# Appendix: Thermoneutral voltage and heat balance of a steam electrolyser

## Statement and conventions

A solid-oxide cell splits steam at the uniform temperature $T$:

$$\mathrm{H_2O \to H_2 + \tfrac12 O_2}.$$

Two electrons pass through the external circuit for each steam molecule, so $n=2$. The symbol $\Delta$ means products minus reactants, per mole of steam split, at temperature $T$ and at the partial pressures in the electrode chambers. The current density $i$ is positive in electrolysis. The voltage $V$ is the electric potential of the oxygen terminal minus that of the steam terminal. The heat flux $q$, per cell area, is positive when the cell releases heat to its surroundings, and $a=-q$ is the heat demand. The reversible voltage $E_\mathrm{rev}$ is the voltage at zero current.

The result to be derived has three parts. First, the heat released is

$$q=i\,(V-V_\mathrm{tn}),\qquad V_\mathrm{tn}=\frac{\Delta H}{2F}=E_\mathrm{rev}+\frac{T\Delta S}{2F}. \tag{1}$$

Second, for $\Delta S>0$ the cell absorbs heat when $E_\mathrm{rev}<V<V_\mathrm{tn}$. Third, if $V=E_\mathrm{rev}+\rho i$ with a constant area-specific resistance $\rho$, the heat demand is largest at

$$V^*=\frac{E_\mathrm{rev}+V_\mathrm{tn}}{2},\qquad a^*=\frac{(V_\mathrm{tn}-E_\mathrm{rev})^2}{4\rho}. \tag{2}$$

Both derivations use these common premises:

- The state is steady and the temperature is uniform.
- The gases are ideal, and their partial pressures are uniform in each chamber and held fixed as the current varies.
- All current drives the reaction, so Faraday's law gives the molar rate per area as $J=i/(2F)$.
- Both terminals are of the same metal.
- Kinetic and potential energy of the gases are left out of the balance.

## First derivation: balances around the whole cell

This route treats the cell as a box and asks what crosses its surface.

**Energy.** Draw a surface around the electrodes and electrolyte, so that it lies in the gas next to each electrode and cuts the two terminal leads. Steam enters through it at the rate $J$. Hydrogen leaves at the rate $J$ and oxygen at the rate $J/2$. A gas that crosses the surface carries its internal energy and also does flow work, and the sum of the two is its molar enthalpy $h$. The external source delivers the electrical power $iV$ per area. In the steady state the energy that enters equals the energy that leaves:

$$iV+J\,h_\mathrm{H_2O}=J\left(h_\mathrm{H_2}+\tfrac12 h_\mathrm{O_2}\right)+q .$$

The enthalpy terms combine to $J\Delta H$. With $J=i/(2F)$ this becomes

$$q=iV-\frac{i}{2F}\Delta H=i\left(V-\frac{\Delta H}{2F}\right). \tag{3}$$

The heat flux therefore vanishes at $V_\mathrm{tn}=\Delta H/(2F)$, whatever the current. At this voltage the electrical work per mole, $2FV$, equals the reaction enthalpy. At a lower voltage in electrolysis the work falls short of the enthalpy, and heat from outside makes up the difference.

The enthalpy of an ideal gas depends on temperature and not on pressure. Hence $V_\mathrm{tn}$ does not depend on the partial pressures.

**Entropy.** The heat $q$ leaves at temperature $T$ and carries the entropy flux $q/T$. The gases carry away a net entropy flux $J\Delta S$. The electrons enter and leave in the same metal at the same temperature, so their contributions cancel. In the steady state the net outflow equals the entropy production $\sigma$ per area, and the second law requires

$$\sigma=\frac{q}{T}+J\Delta S\ge 0 .$$

Multiply by $T$, insert equation (3), and use $\Delta G=\Delta H-T\Delta S$:

$$T\sigma=i\left(V-\frac{\Delta H-T\Delta S}{2F}\right)=i\left(V-\frac{\Delta G}{2F}\right)\ge 0. \tag{4}$$

Thus $i$ and $V-\Delta G/(2F)$ cannot have opposite signs. Let the current be a continuous and strictly increasing function of voltage. It then passes through zero at one voltage, and inequality (4) places that zero at

$$E_\mathrm{rev}=\frac{\Delta G}{2F}. \tag{5}$$

Subtraction from $V_\mathrm{tn}$ gives the entropic voltage

$$\Pi\equiv V_\mathrm{tn}-E_\mathrm{rev}=\frac{T\Delta S}{2F}, \tag{6}$$

which completes equation (1). At fixed partial pressures $(\partial\Delta G/\partial T)_p=-\Delta S$, so the same voltage can be written as

$$V_\mathrm{tn}=E_\mathrm{rev}-T\left(\frac{\partial E_\mathrm{rev}}{\partial T}\right)_p. \tag{7}$$

**Sign of the heat.** Take $\Delta S>0$, so that $E_\mathrm{rev}<V_\mathrm{tn}$. Three ranges follow from equation (3):

- For $V<E_\mathrm{rev}$ the current is negative and the reaction runs in reverse. Both factors in $i(V-V_\mathrm{tn})$ are negative, so $q>0$.
- For $E_\mathrm{rev}<V<V_\mathrm{tn}$ the current is positive and the second factor is negative, so $q<0$ and the cell absorbs heat.
- For $V>V_\mathrm{tn}$ both factors are positive, so $q>0$.

**Largest heat demand.** Now set $i=(V-E_\mathrm{rev})/\rho$. Then

$$a(V)=\frac{(V-E_\mathrm{rev})(V_\mathrm{tn}-V)}{\rho},\qquad \frac{da}{dV}=\frac{E_\mathrm{rev}+V_\mathrm{tn}-2V}{\rho}. \tag{8}$$

The derivative vanishes at the midpoint of the two voltages. The second derivative is $-2/\rho<0$, so the point is a maximum. There each factor in the numerator of $a$ equals $\Pi/2$, and $a^*=\Pi^2/(4\rho)$, as equation (2) states.

## Second derivation: heat sources inside the cell

This route follows the charge through the cell, finds the heat of each stage, and adds the stages. It makes no enthalpy balance.

**Three stages in series.** At the steam electrode, within the electrolyte and at the oxygen electrode the stages are

$$\mathrm{H_2O+2e^-_{st}\to H_2+O^{2-}_{(1)}},\qquad \mathrm{O^{2-}_{(1)}\to O^{2-}_{(2)}},\qquad \mathrm{O^{2-}_{(2)}\to\tfrac12O_2+2e^-_{ox}} .$$

The labels (1) and (2) mark the two faces of the electrolyte. In the steady state each stage runs at the same rate $J$.

A species of charge number $z$ has the electrochemical potential $\tilde\mu=\mu+zF\phi$, where $\phi$ is the electric potential of its phase. For a neutral gas $\tilde\mu=\mu$. The electrochemical potential of the electrons is taken to be the same at each electrode and at its terminal. The affinity of a stage is the electrochemical potential of what it consumes minus that of what it forms:

$$
\begin{aligned}
A_1&=\mu_\mathrm{H_2O}+2\tilde\mu_\mathrm{e,st}-\mu_\mathrm{H_2}-\tilde\mu_\mathrm{O,1},\\
A_2&=\tilde\mu_\mathrm{O,1}-\tilde\mu_\mathrm{O,2},\\
A_3&=\tilde\mu_\mathrm{O,2}-\tfrac12\mu_\mathrm{O_2}-2\tilde\mu_\mathrm{e,ox}.
\end{aligned} \tag{9}
$$

**Sum of the affinities.** The oxide-ion terms cancel in the sum. The electrons have equal chemical potential in the two terminals, because these are of the same metal at the same temperature. Their charge number is $-1$, so

$$\tilde\mu_\mathrm{e,st}-\tilde\mu_\mathrm{e,ox}=F(\phi_\mathrm{ox}-\phi_\mathrm{st})=FV .$$

The remaining chemical potentials combine to $-\Delta G$, and

$$A_1+A_2+A_3=2FV-\Delta G. \tag{10}$$

At equilibrium no current flows and each affinity is zero. Equation (10) then gives $2FE_\mathrm{rev}=\Delta G$. Define the overpotential of stage $k$ as $\eta_k=A_k/(2F)$. Away from equilibrium,

$$\eta_1+\eta_2+\eta_3=V-E_\mathrm{rev}. \tag{11}$$

**Heat of one stage.** Nonequilibrium thermodynamics gives the entropy production of a stage at uniform temperature as rate times affinity divided by temperature, $JA_k/T$. Let $\Delta S_k$ be the entropy carried out of stage $k$ by the species that leave it, minus the entropy carried in, per mole of steam split. In the steady state the entropy that leaves with heat is the entropy produced minus this net export:

$$\frac{q_k}{T}=\frac{JA_k}{T}-J\Delta S_k,\qquad\text{so}\qquad q_k=i\left(\eta_k-\frac{T\Delta S_k}{2F}\right). \tag{12}$$

The first term is dissipated work. The second is the reversible heat of the stage, which changes sign with the current.

**Sum of the stages.** Let $S_\mathrm{e}$ and $S_\mathrm{O}$ be the entropies transported per mole of moving electrons and oxide ions. At the uniform temperature, $S_\mathrm{O}$ has one value in the electrolyte, whose properties are taken as uniform. The electrode stages extend to the terminals, and $S_\mathrm{e}$, taken there, has one value because the terminals are of one metal. Then

$$
\begin{aligned}
\Delta S_1&=S_\mathrm{H_2}+S_\mathrm{O}-S_\mathrm{H_2O}-2S_\mathrm{e},\\
\Delta S_2&=0,\\
\Delta S_3&=\tfrac12S_\mathrm{O_2}+2S_\mathrm{e}-S_\mathrm{O}.
\end{aligned} \tag{13}
$$

The heats of the two electrodes depend on $S_\mathrm{O}$ and $S_\mathrm{e}$, but these cancel in the sum, which is the overall reaction entropy $\Delta S$. Heat passed from one stage to another also cancels. With equation (11) the total is

$$q=i\,(V-E_\mathrm{rev})-i\,\frac{T\Delta S}{2F}. \tag{14}$$

The heat vanishes at $V=E_\mathrm{rev}+T\Delta S/(2F)$. Since $2FE_\mathrm{rev}=\Delta G$ and $\Delta G+T\Delta S=\Delta H$, this voltage equals $\Delta H/(2F)$. Equation (1) is recovered, with enthalpy entering through the definition $G=H-TS$.

**Sign of the heat.** Write $\eta=V-E_\mathrm{rev}$ and $\Pi=T\Delta S/(2F)>0$. The heat demand is $a=i(\Pi-\eta)$. The entropy production of the whole cell, $i\eta/T$, cannot be negative, so a nonzero current has the sign of a nonzero $\eta$. With current flowing, $a$ is therefore positive for $0<\eta<\Pi$ and negative for $\eta<0$ and for $\eta>\Pi$. The endothermic range is the one in which reversible uptake of heat exceeds dissipation.

**Largest heat demand.** For a constant area-specific resistance $\eta=\rho i$. Completing the square gives

$$a=\Pi i-\rho i^2=\frac{\Pi^2}{4\rho}-\rho\left(i-\frac{\Pi}{2\rho}\right)^2. \tag{15}$$

The square cannot be negative, so the maximum is $\Pi^2/(4\rho)$ and lies at $i^*=\Pi/(2\rho)$. The voltage there is $E_\mathrm{rev}+\Pi/2$, the midpoint in equation (2). The demand returns to zero at $i_\mathrm{tn}=\Pi/\rho$, which is twice $i^*$.

## A model cell at 800 °C

Consider a model cell at $T=$ 1073.15 K. Its reaction enthalpy is assumed to be 249 kJ/mol, its standard reaction entropy 56 J/(mol K), and its area-specific resistance 0.3 Ω cm². The numbers below belong to this model.

Each chamber is at the standard pressure $p^\circ=$ 1 bar. The steam chamber is well mixed and fed with pure steam, of which the fraction $u=$ 0.5 is split. Per mole split, the outflow contains one mole of hydrogen and $1/u-1$ moles of steam, so $p_\mathrm{H_2}/p_\mathrm{H_2O}=u/(1-u)$. The oxygen chamber contains pure oxygen. For ideal gases

$$\Delta S=\Delta S^\circ-R\ln Q,\qquad Q=\frac{p_\mathrm{H_2}}{p_\mathrm{H_2O}}\left(\frac{p_\mathrm{O_2}}{p^\circ}\right)^{1/2}. \tag{16}$$

Here $Q=1$, and equations (1) and (5) give

- $V_\mathrm{tn}=$ 1.290 V,
- $E_\mathrm{rev}=$ 0.9789 V,
- $\Pi=$ 0.3114 V.

The heat demand peaks at $V^*=$ 1.135 V and $i^*=$ 0.519 A/cm², with $a^*=$ 0.0808 W/cm². At this point electricity supplies 87.9 % of the reaction enthalpy and heat supplies 12.1 %. The cell becomes thermoneutral at $i_\mathrm{tn}=$ 1.04 A/cm².

The table separates dissipation from reversible heat uptake at four voltages. Its last column is the dissipated heat minus the reversible uptake.

| $V$ (V) | $i$ (A/cm²) | Dissipated, $\rho i^2$ (W/cm²) | Reversible uptake, $\Pi i$ (W/cm²) | Released, $q$ (W/cm²) |
|---|---|---|---|---|
| 1.05 | 0.237 | 0.0168 | 0.0738 | −0.0569 |
| 1.15 | 0.570 | 0.0976 | 0.178 | −0.0800 |
| 1.25 | 0.904 | 0.245 | 0.281 | −0.0365 |
| 1.35 | 1.24 | 0.459 | 0.385 | 0.0738 |

The first three voltages lie in the endothermic range. The fourth lies above $V_\mathrm{tn}$, and the cell releases heat.

Now dilute the oxygen with nitrogen to a partial pressure of 0.2 bar, with the nitrogen supplied at $T$ and the resistance unchanged. The thermoneutral voltage stays the same, but $\Delta S$ rises and $E_\mathrm{rev}$ falls to 0.9417 V. The endothermic range becomes wider, and the peak heat demand rises to 0.101 W/cm².

The plot below shows the heat demand $a$ against cell voltage for pure oxygen at 1 bar and for oxygen diluted to 0.2 bar, with the cell at 800 °C, $u=$ 0.5 and $\rho=$ 0.3 Ω cm². Both curves return to zero at the same $V_\mathrm{tn}$, above which the cell releases heat. Dilution moves the lower zero and the peak to lower voltages and makes the peak higher.

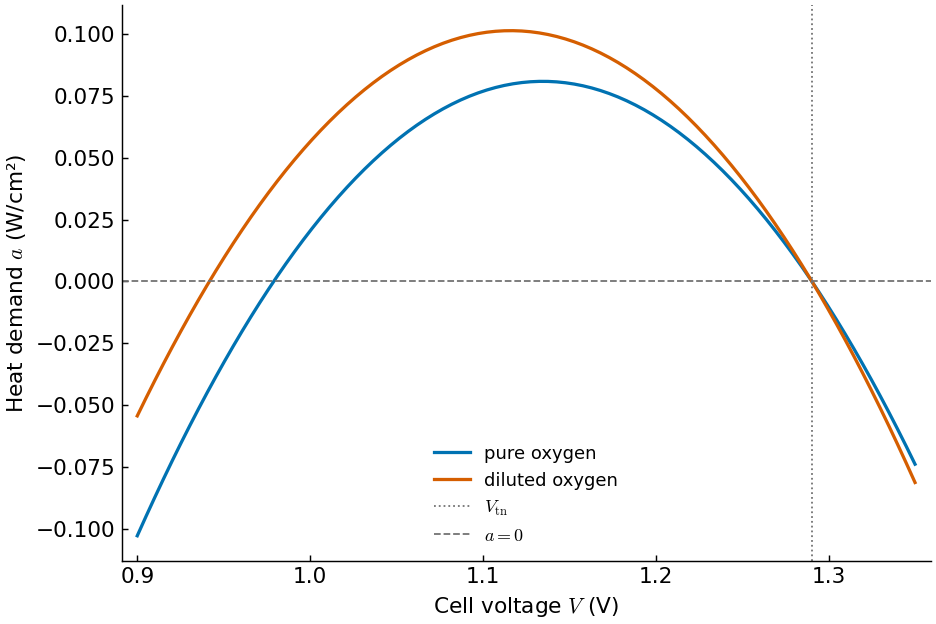

## What each route assumes

**The first route** needs the flows across the surface and the state functions of the gases. It needs no model of the interior, no potential for an ion and no kinetic law for equation (3). In return it gives the total heat and not its location. To identify $E_\mathrm{rev}$ it assumes a continuous, strictly increasing current–voltage curve.

Two common premises can be relaxed within its energy balance.

*Cooler feed.* Let the steam arrive colder than the cell by $\delta=$ 50 K, with an assumed constant molar heat capacity $c=$ 40 J/(mol K). Move the surface outward to enclose the chambers. The feed rate is $J/u$, and heating it takes $Jc\delta/u$. The heat released becomes

$$q=i\,(V-V'),\qquad V'=V_\mathrm{tn}+\frac{c\,\delta}{2Fu}. \tag{17}$$

In the model cell this raises the voltage of zero heat to 1.311 V. If $u$ is held fixed, the algebra of equation (8) places the largest demand at $(E_\mathrm{rev}+V')/2$.

*Incomplete current efficiency.* Let a fraction $\varepsilon$ of the current produce net hydrogen, while the rest leaks as electrons or is undone by recombination inside the surface. Then $J=\varepsilon i/(2F)$, and the energy balance gives $q=i(V-\varepsilon V_\mathrm{tn})$. The heat now vanishes at $\varepsilon V_\mathrm{tn}$. For an assumed $\varepsilon=$ 0.98 this is 1.265 V.

**The second route** needs local equilibrium, so that electrochemical potentials and transported entropies are defined inside the cell. It assumes that the three stages carry the same current in series and that the electronic conductors cause no drop. A leakage path would add a further stage with its own affinity. In return, equation (12) assigns heat to each stage once $\eta_k$ and $\Delta S_k$ are known. Energy conservation is already contained in the expression $JA_k/T$ for the entropy production.

**Both routes** rest on the uniform temperature. It lets one value of $T$ convert entropy into heat, and one value of $\Delta H$ represent the gases that cross the surface. Both also use ideal gases. Isothermal mixing of a fresh feed with the gas in a chamber then has no enthalpy change, so it adds no heat to that found at the electrodes.

**The peak values in equation (2)** rest on a further premise, the linear current–voltage relation. The endothermic range does not. To see the difference, let $i=g\,(V-E_\mathrm{rev})^m$ for $V>E_\mathrm{rev}$, with constants $g>0$ and $m>0$. Setting the derivative of $i(V_\mathrm{tn}-V)$ to zero gives $m(V_\mathrm{tn}-V)=V-E_\mathrm{rev}$, and therefore

$$V^*=E_\mathrm{rev}+\frac{m}{m+1}\,(V_\mathrm{tn}-E_\mathrm{rev}). \tag{18}$$

The heat demand is zero at both ends of the endothermic range and positive between them, so this single stationary point is the maximum. For $m=1$ it is the midpoint. For $m=2$ it lies two thirds of the way from $E_\mathrm{rev}$ to $V_\mathrm{tn}$, while the two ends of the range stay where they were.